# Appendix: Exceptional point of two unequally pumped microrings

## 1. General statement and model

Two identical coupled waveguides, one with amplitude gain $g$ and the other with amplitude loss $g$, obey

$$\frac{d}{dz}\begin{pmatrix}a_1\\a_2\end{pmatrix}=i\begin{pmatrix}\beta_0-ig&\kappa\\\kappa&\beta_0+ig\end{pmatrix}\begin{pmatrix}a_1\\a_2\end{pmatrix},\qquad \beta_\pm=\beta_0\pm\sqrt{\kappa^2-g^2}.$$

The propagation constants are real for $g<\kappa$ and merge at $g=\kappa$, the exceptional point. The smallest model with this behaviour has two modes. Here they belong to two coupled InGaAsP microring lasers, and time $t$ takes the place of the distance $z$.

Each ring carries one mode, with one sense of circulation. Its amplitude $a_j$ is normalised so that $|a_j|^2$ is the stored energy. Fields vary as $e^{-i\omega t}$, so a positive imaginary part of $\omega$ means growth. The net amplitude rate $g_j$ is positive for gain and negative for loss; the corresponding energy rate is $2g_j$. The gain is unsaturated, backscattering and external drive are absent, and the coupling $\kappa>0$ is lossless. With a detuning $\delta$ between the rings,

$$i\frac{d}{dt}\begin{pmatrix}a_1\\a_2\end{pmatrix}=\begin{pmatrix}\omega_0+\delta/2+ig_1&\kappa\\\kappa&\omega_0-\delta/2+ig_2\end{pmatrix}\begin{pmatrix}a_1\\a_2\end{pmatrix}.$$

Let $\bar g=(g_1+g_2)/2$ and $g=(g_1-g_2)/2\ge 0$, so that ring 1 has the larger net gain. The matrix is then $(\omega_0+i\bar g)\mathbb 1+M$, with

$$M=\begin{pmatrix}\delta/2+ig&\kappa\\\kappa&-\delta/2-ig\end{pmatrix},\qquad M^2=\mu^2\,\mathbb 1,\qquad \mu^2=\kappa^2+\left(\frac{\delta}{2}+ig\right)^2 .$$

Since $M$ has zero trace, its eigenvalues are $\pm\mu$, and

$$\omega_\pm=\omega_0+i\bar g\pm\mu .$$

The mean gain $\bar g$ multiplies every amplitude by $e^{\bar g t}$. The difference in pumping enters through $g$. The numerical example uses an assumed coupling $\kappa=$ 100 ns$^{-1}$. All rates below are angular frequencies or amplitude rates.

## 2. Frequencies and modes

Take $\delta=0$ and $\bar g=0$, that is $g_1=g$ and $g_2=-g$. Then $\mu=\sqrt{\kappa^2-g^2}$.

**Below the exceptional point.** For $g<\kappa$, set $g=\kappa\sin\theta$ with $0\le\theta<\pi/2$. Then $\mu=\kappa\cos\theta$, and the normalised eigenvectors are

$$v_+=\frac{1}{\sqrt2}\begin{pmatrix}e^{i\theta}\\1\end{pmatrix},\qquad v_-=\frac{1}{\sqrt2}\begin{pmatrix}-e^{-i\theta}\\1\end{pmatrix}.$$

Each mode stores equal energy in the two rings, so gain and loss balance and both frequencies are real. The modes are not orthogonal when $g>0$:

$$|v_+^\dagger v_-|=\left|\frac{1-e^{-2i\theta}}{2}\right|=\sin\theta=\frac{g}{\kappa}.$$

At $g=$ 60 ns$^{-1}$ the frequency splitting $2\mu$ is 160 ns$^{-1}$ and the overlap is 0.600.

**At the exceptional point.** For $g=\kappa$ the overlap reaches 1, and both eigenvectors become $(i,1)^T/\sqrt2$. The matrix

$$M=\kappa\begin{pmatrix}i&1\\1&-i\end{pmatrix}$$

is nonzero although $M^2=0$. It has rank one, so no second independent eigenvector exists.

**Above the exceptional point.** For $g>\kappa$, $\mu=iq$ with $q=\sqrt{g^2-\kappa^2}$. Both modes oscillate at $\omega_0$; one grows at the amplitude rate $q$ and the other decays at the same rate. Their eigenvectors are proportional to $(i(g\pm q),\kappa)^T$, with the upper sign for growth. The growing mode therefore has the energy ratio

$$\frac{|a_1|^2}{|a_2|^2}=\left(\frac{g+q}{\kappa}\right)^2 .$$

At $g=$ 125 ns$^{-1}$ the growth rate is $q=$ 75.0 ns$^{-1}$, and ring 1 holds 4.00 times the energy of ring 2.

## 3. Energy as a function of time

Because $M^2=\mu^2\mathbb 1$, the exponential series sums to

$$e^{-iMt}=\cos(\mu t)\,\mathbb 1-iM\,\frac{\sin(\mu t)}{\mu}.$$

Let ring 1 start with unit energy and ring 2 with none. For $\delta=\bar g=0$ and $g<\kappa$, the total energy is

$$U(t)=1+\frac{g}{\mu}\sin(2\mu t)+\frac{2g^2}{\mu^2}\sin^2(\mu t).$$

Writing $2\sin^2(\mu t)=1-\cos(2\mu t)$ and adding the two oscillating terms in quadrature gives the maximum

$$U_{\max}=1+\frac{g^2}{\mu^2}+\frac{g\kappa}{\mu^2}=\frac{\kappa}{\kappa-g}.$$

The minimum has the opposite sign before the last term and equals $\kappa/(\kappa+g)$. At $g=$ 60 ns$^{-1}$ the maximum is 2.50 times the initial energy. It diverges as $g\to\kappa$.

At the exceptional point the series for the exponential stops after its linear term:

$$e^{-iMt}=\begin{pmatrix}1+\kappa t&-i\kappa t\\-i\kappa t&1-\kappa t\end{pmatrix},\qquad U(t)=1+2\kappa t+2\kappa^2t^2 .$$

After $t=$ 50 ps, $\kappa t=$ 5.00 and $U=$ 61.0; the quadratic term contributes 50.0. For a general initial state $a(0)$,

$$\lim_{t\to\infty}\frac{U(t)}{t^2}=\|Ma(0)\|^2=2\kappa^2|a_1(0)-ia_2(0)|^2 .$$

The growth is thus quadratic unless $a(0)$ is proportional to the single eigenvector, in which case the energy stays constant.

Time $t$ runs from 0 to 50 ps in the plot of the total energy $U$, drawn on a logarithmic scale for three values of $g$, with $\kappa=$ 100 ns$^{-1}$, $\delta=\bar g=0$ and all the initial energy in ring 1. At $g=$ 60 ns$^{-1}$ the energy oscillates and never exceeds 2.50 times its initial value, while at the exceptional point it grows steadily, following the quadratic law. At $g=$ 125 ns$^{-1}$ the curve becomes nearly straight at later times, the mark of exponential growth.

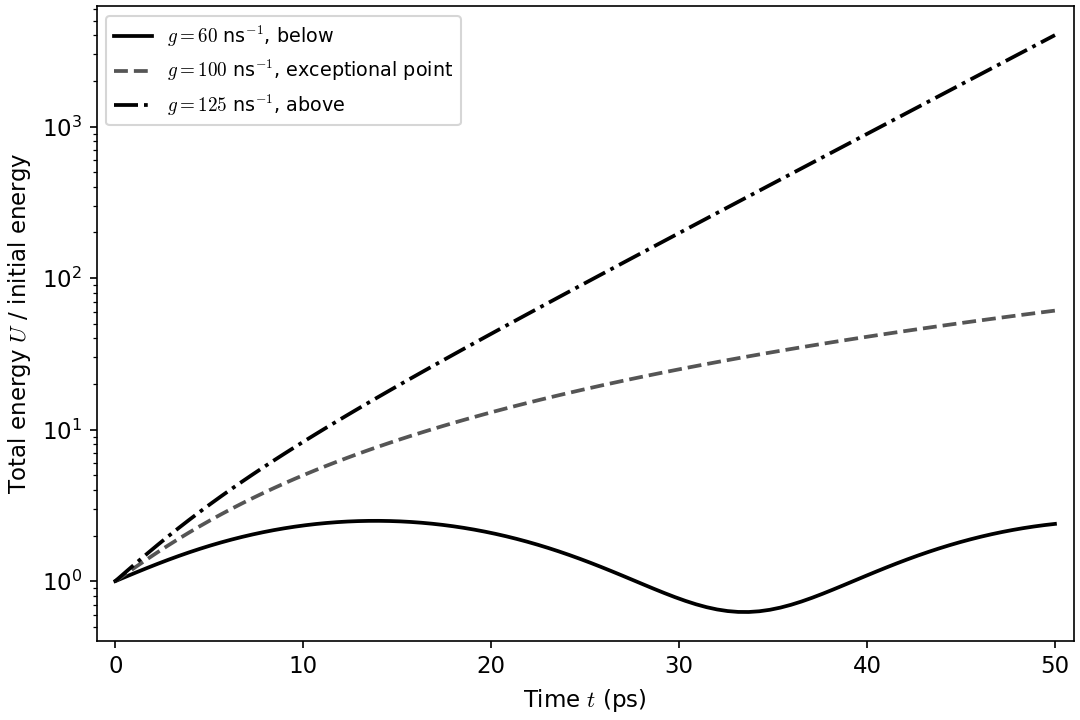

## 4. Detuning at the exceptional point

Keep $g=\kappa$ and $\bar g=0$, and detune the rings by $\delta>0$. The complex splitting is

$$\Delta\omega=2\mu=\sqrt{4i\kappa\delta+\delta^2}.$$

To leading order in $\delta/\kappa$,

$$\Delta\omega\simeq2\sqrt{\kappa\delta}\,e^{i\pi/4},\qquad \mathrm{Re}\,\Delta\omega\simeq\mathrm{Im}\,\Delta\omega\simeq\sqrt{2\kappa\delta}.$$

The square root therefore describes a splitting in frequency together with a splitting in growth rate. For $\delta=$ 2 ns$^{-1}$ the leading formula gives a real part of 20.0 ns$^{-1}$. The full square root gives a real part of 20.1 ns$^{-1}$ and an imaginary part of 20.0 ns$^{-1}$.

With equal pumping, $g=0$, the same detuning changes the splitting from $2\kappa$ to $\sqrt{4\kappa^2+\delta^2}$. This increase is 0.0100 ns$^{-1}$, and its leading term is quadratic, $\delta^2/(4\kappa)$.

## 5. Loss in one ring

Let ring 1 be pumped to transparency, $g_1=0$, and let ring 2 have the amplitude loss $\gamma$, so $g_2=-\gamma$. With $\delta=0$, one has $\bar g=-\gamma/2$ and $g=\gamma/2$. Hence

$$\omega_\pm=\omega_0-\frac{i\gamma}{2}\pm\sqrt{\kappa^2-\frac{\gamma^2}{4}},$$

and the exceptional point lies at $\gamma=2\kappa$. The amplitude decay rate of the slowest mode is

$$\Gamma=\begin{cases}\gamma/2,&\gamma\le2\kappa,\\[4pt]\dfrac{\gamma}{2}-\sqrt{\dfrac{\gamma^2}{4}-\kappa^2}=\dfrac{\kappa^2}{\gamma/2+\sqrt{\gamma^2/4-\kappa^2}},&\gamma>2\kappa.\end{cases}$$

The last denominator increases with $\gamma$. The rate $\Gamma$ thus rises to $\kappa$ at $\gamma=2\kappa$ and falls beyond it. At $\gamma=$ 100 ns$^{-1}$ it is 50.0 ns$^{-1}$, at the exceptional point 100 ns$^{-1}$, and at $\gamma=$ 250 ns$^{-1}$ it is 50.0 ns$^{-1}$.

An excitation of ring 1 contains the slow mode, so $\Gamma$ governs its energy at long times: $-\ln U/(2t)\to\Gamma$. Of two fixed losses above $2\kappa$, the larger one leaves more energy after a sufficiently long time.

At a finite time the turning point can be shifted. The energy for $\gamma<2\kappa$ is the function $U(t)$ of Section 3, taken at $g=\gamma/2$ and multiplied by $e^{-\gamma t}$. At $t=$ 50 ps it has a local minimum at $\gamma=$ 166 ns$^{-1}$, below $2\kappa=$ 200 ns$^{-1}$. The remaining fraction is 1.40 × 10⁻⁴ at this minimum and 0.00277 at the exceptional point. The condition $\gamma>2\kappa$ therefore marks the fall of the long-time decay rate, while the minimum of the energy at a given time, or of the transmitted power at a given guide length, need not lie there.

## 6. Loss that restores laser growth

Now give ring 1 a fixed gain $g_1=G$ with $0<G<\kappa$, and keep $g_2=-\gamma$ and $\delta=0$. The largest amplitude growth rate is

$$\sigma=\frac{G-\gamma}{2}+\mathrm{Re}\sqrt{\left(\frac{G+\gamma}{2}\right)^2-\kappa^2}.$$

The exceptional point is at $\gamma=2\kappa-G$, which exceeds $G$. Up to this point the square root has no real part, so $\sigma>0$ requires $\gamma<G$. Beyond it, $\sigma>0$ requires the square root to exceed $(\gamma-G)/2$. Squaring both positive sides gives

$$\gamma>\frac{\kappa^2}{G}.$$

The pair is below threshold for $G<\gamma<\kappa^2/G$ and above threshold on either side. For $G=$ 50 ns$^{-1}$, growth stops at $\gamma=$ 50 ns$^{-1}$ and resumes at 200 ns$^{-1}$. The exceptional point, at 150 ns$^{-1}$, lies between these two thresholds.

## 7. Comparison with the general statement

For any two-mode matrix, remove the mean eigenvalue and call the traceless remainder $M$. An exceptional point requires $M^2=0$ with $M\ne0$. The propagator is then $\mathbb 1-iMt$ apart from the common factor, which gives the quadratic growth of Section 3 when the common factor has unit modulus.

Let a perturbation add $\delta P$, with $P$ traceless. By the Cayley–Hamilton theorem the new eigenvalues $\pm\mu$ satisfy

$$\mu^2=\delta\,\mathrm{tr}(MP)+\frac{\delta^2}{2}\,\mathrm{tr}(P^2).$$

The splitting starts as $\sqrt\delta$ if $\mathrm{tr}(MP)\ne0$; otherwise it has no square-root term. For the ring detuning, $P=\mathrm{diag}(1/2,-1/2)$, $\mathrm{tr}(MP)=i\kappa$ and $\mathrm{tr}(P^2)=1/2$. This reproduces $\mu^2=i\kappa\delta+\delta^2/4$ from Section 4.

The balanced pair, with $\delta=\bar g=0$, compares with the general law as follows.

| Difference parameter $g$ (ns$^{-1}$) | General law | Value in the model |
|---|---|---|
| 60 | real splitting $2\sqrt{\kappa^2-g^2}$ | 160 ns$^{-1}$ |
| 100 | one eigenvector, $U=1+2\kappa t+2\kappa^2t^2$ | $U=$ 61.0 at 50 ps |
| 125 | growth rate $\sqrt{g^2-\kappa^2}$ | 75.0 ns$^{-1}$ |

The guide equation follows from the ring equation at $\delta=\bar g=0$ on replacing $t$ by $z$, $\omega_0$ by $-\beta_0$ and $\kappa$ by $-\kappa$. The sign of $\kappa$ can be absorbed in the sign of $a_2$, so the energies derived here become the powers in the guides.